Ambipolar diffusion with Boltzmann negative ions

Premises

A quasineutral, unmagnetized plasma contains electrons and singly charged positive and negative ions, with densities n_e, n_+ and n_-, so that n_+ = n_e + n_-. Both ion species have temperature T_i, the electrons have T_e > T_i, and both temperatures are uniform. Write α = n_-/n_e, γ = T_e/T_i, and e > 0 for the elementary charge.

The positive ions drift and diffuse through the gas, and their mobility obeys the Einstein relation:

Γ_+ = −D_+ ∇n_+ + μ_+ n_+ E,  μ_+ = eD_+/(kT_i).  (1)

Both negative species are in Boltzmann equilibrium:

e n_e E = −kT_e ∇n_e,  e n_- E = −kT_i ∇n_-.  (2)

The ambipolar coefficient D_a is defined locally by Γ_+ = −D_a ∇n_+, where ∇n_+ ≠ 0.

The setting is a model CF4 plasma at 0.2 Torr, with α = 10 at the point considered. Its positive ion is taken to be CF3+, of mass m_+ = 69 amu. The assumed thermal energies are kT_e = 3 eV and kT_i = 0.03 eV, which give γ = 100. The gas is assumed to have temperature T_i, so its density is n_g = p/(kT_i). With an assumed rate coefficient K = 10⁻⁹ cm³/s for momentum loss by the positive ions, D_+ = kT_i/(m_+ n_g K) = 75.6 cm²/s.

An attempt that is wrong

The following derivation contains an error and ends in a wrong coefficient.

Add the two relations in (2) and use quasineutrality:

e n_+ E = −kT_e ∇n_e − kT_i ∇n_-
 = −kT_i ∇n_+ − k(T_e − T_i) ∇n_e.  (3)

By (2), the gradients of n_e and n_- are both parallel to E, so one may write ∇n_e = s ∇n_+ with a scalar s. Inserting (3) into (1) gives

D_a = D_+ [2 + (γ − 1)s].  (4)

Electrons make up the fraction 1/(1 + α) of the negative charge. Therefore

s = 1/(1 + α),  (5, wrong)

D_a = D_+ (1 + γ + 2α)/(1 + α).  (6, wrong)

According to (6), the electron-driven part of the field collapses once α > 1. In the model plasma it gives D_a = 11 D_+ = 832 cm²/s.

The symptom

Equation (5) implies ∇n_- = (1 − s)∇n_+ = α∇n_e, and hence

∇n_-/n_- = ∇n_e/n_e.

Put this into (2). The electron relation then demands a field γ times as large as the negative-ion relation does, a factor of 100 here. There is one field at each point, so for γ > 1 and a nonzero gradient the attempt contradicts its own premises.

The faulty line

Equations (3) and (4) follow from the premises. The fault is (5), which puts the electrons' share of the density in place of their share of the gradient.

The mended derivation

Eliminate E between the two relations in (2):

∇n_-/n_- = γ ∇n_e/n_e,  so  ∇n_- = γα ∇n_e.  (7)

The colder negative ions have the steeper relative gradient. Quasineutrality now gives

∇n_+ = (1 + γα) ∇n_e,  s = 1/(1 + γα).  (8)

With this s, (4) becomes

D_a = D_+ [2 + (γ − 1)/(1 + γα)]
 = D_+ (1 + γ + 2γα)/(1 + γα).  (9)

At α = 0 this is (1 + γ)D_+, and for α → ∞ it tends to 2D_+. Since (7) makes α vary in space when γ > 1, D_a is a local coefficient and takes the local value of α.

The field shows where the collapse occurs. From (3) and (8),

E = −(kT_i/e) [1 + (γ − 1)/(1 + γα)] ∇n_+/n_+.  (10)

The second term in the bracket is the electron-driven excess. For a given ∇n_+/n_+ it has fallen to half its α = 0 value at γα = 1. In the model plasma this is α = 0.0100, whereas (6) places the half-value at α = 1. The first term survives at large α: it is the field that confines negative ions of temperature T_i, and it supplies the second D_+ in the limit 2D_+.

The collapse of the excess and the approach to 2D_+ are separate conditions. For γ ≫ 1 and γα ≫ 1, (9) reduces to D_a ≈ D_+(2 + 1/α). The excess has then lost most of its initial size γ − 1, but D_a comes close to 2D_+ when α ≫ 1.

Replacing the density share (5) by the gradient share (8) turns the wrong coefficient (6) into (9), and both are plotted here as D_a/D_+ against α at fixed γ = 100. The two curves start from the same value at small α and tend to the same limit 2, but the correct one falls steeply around γα = 1, while the wrong one stays high until α is near 1.

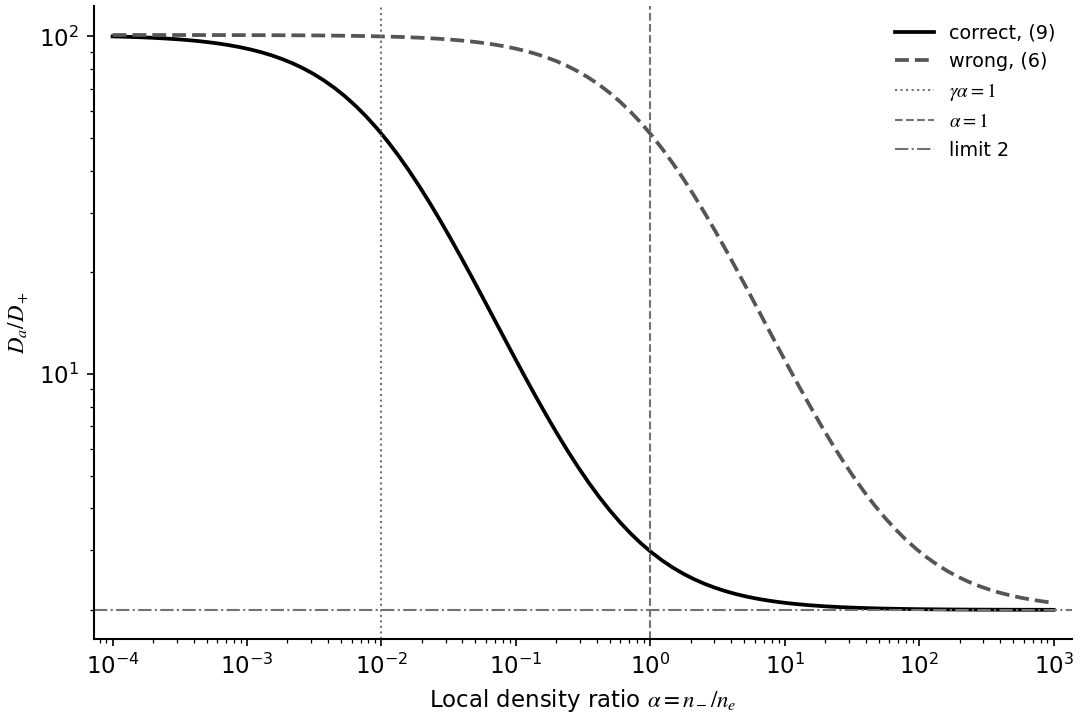

The size of the error

At α = 10 the two versions give:

Gradient share s: wrong 0.0909, correct 9.99 × 10⁻⁴
D_a/D_+: wrong 11, correct 2.10
D_a in cm²/s: wrong 832, correct 159

For the same density gradient, the wrong coefficient overestimates the positive-ion flux by a factor of 5.24. The electron-driven excess alone is overestimated by (1 + γα)/(1 + α) = 91. The ratio of the two coefficients does not contain D_+, so it is independent of the assumed K; it depends on the assumed temperatures through γ.